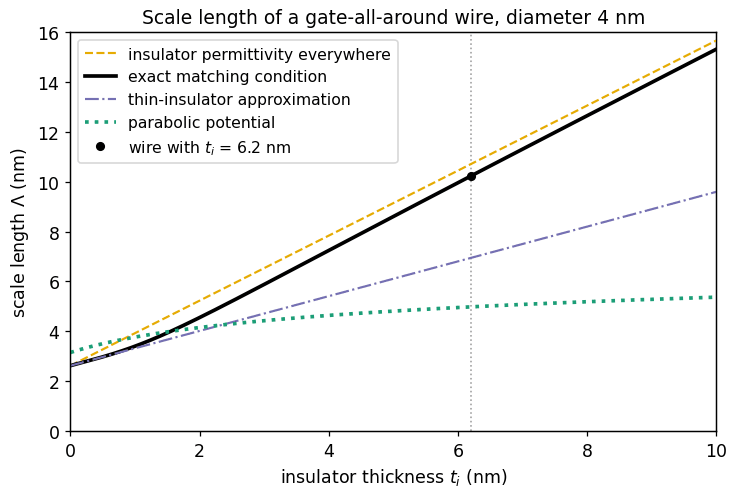

**Figure 1.** Scale length $\Lambda$ of a gate-all-around wire of diameter 4 nm against the thickness $t_i$ of its insulator shell. Below threshold, the potential added by source and drain decays with distance $y$ along the channel as $\exp(-\pi y/\Lambda)$. Black, solid: lowest mode of Laplace's equation, with the potential and the normal displacement matched at the wire surface. Yellow, dashed: the same problem with the insulator permittivity everywhere. Blue-violet, dash-dotted: thin-insulator approximation. Teal, dotted: estimate from a parabolic potential. The relative permittivities are 13.9 for the semiconductor and 26 for the insulator, close to those of In$_{0.53}$Ga$_{0.47}$As and zirconium oxide. The dot and the vertical line mark the wire with $t_i = 6.2$ nm discussed in the text.

The black curve in Fig. 1 changes its allegiance as the insulator thickens. Over the first half nanometre it runs with the blue-violet line; farther right it climbs almost parallel to the yellow one, and the narrow gap between them slowly closes. The two straight lines differ in how they count the insulator. Where the field is mainly radial, continuity of the displacement makes it weaker in the insulator by the factor $13.9/26 = 0.53$, so that a nanometre of insulator counts as only 0.53 nm of semiconductor. This is the blue-violet line. In a thick shell the potential also varies appreciably along the channel, and the axial field is continuous across the interface, with no such reduction. The mode then spreads through the shell, and the wire becomes a small core inside a nearly uniform cylinder. For a completely uniform cylinder of wire radius $R = 2$ nm plus shell, $\Lambda = \pi(R+t_i)/2.405$, where 2.405 is the first zero of the Bessel function $J_0$. No permittivity appears in this expression: once the shell is thick, its physical thickness largely sets the scale length. The teal curve fails differently. It starts too high, because a parabola isn't the true radial profile even without an insulator, and then rises too slowly, because it treats the shell as a radial capacitor whose effect grows only logarithmically. Its crossing with the black curve near 1.5 nm is where these opposite errors cancel.

These differences in $\Lambda$ can be turned into a quantity that a transistor designer needs: the fall of the threshold voltage in a short channel. For channel length $L$ well above $\Lambda$, the barrier top lies near mid-channel, so the contributions of source and drain reach it after decaying over roughly $L/2$. The threshold then falls by

$$|\Delta V_T| \approx 2\sqrt{A(A+V_{ds})}\;e^{-\pi L/(2\Lambda)},$$

where $A$ is the height of the source potential above the barrier top at threshold and $V_{ds}$ is the drain voltage; the long-channel barrier is taken to follow the gate one for one. With $A = 0.39$ V, $V_{ds} = 0.8$ V and $L = 22$ nm, this becomes $1.36\ \mathrm{V}\times\exp(-34.6\ \mathrm{nm}/\Lambda)$, and the only missing input is a height in Fig. 1. The height of the black dot gives a fall of about 46 mV, with an uncertainty of one or two millivolts from reading the axis. Solving for the barrier without the long-channel simplification, but still with one mode, gives 50 mV, so the short formula is adequate for an estimate here. Moving down the vertical line to the blue-violet curve and inserting that height instead gives only about 9 mV; the teal curve gives little more than 1 mV. A scale length too short by a third has thus made the predicted threshold shift too small by a factor of five, since $\Lambda$ sits in the denominator of an exponent. The yellow curve, which ignores the semiconductor's permittivity altogether, gives about 54 mV and is by far the best of the three substitutes for this wire. The same reading also works in reverse. To halve the shift at fixed $L$, $A$ and $V_{ds}$, the exponent must grow in magnitude by $\ln 2$, which requires $1/\Lambda$ to increase by $0.693/34.6 = 0.020\ \mathrm{nm}^{-1}$. Adding this to the reciprocal of the dot's height gives a target of about 8.5 nm. Following the black curve down to that height and reading the thickness below it shows that the shell must be thinned by about 1.3 nm. Other thicknesses can be treated in the same way, except towards the right edge of the figure, where $L$ drops below $1.5\Lambda$ and higher modes contribute to the barrier; on the thinner side, the estimate improves as $L/\Lambda$ grows.

The run behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
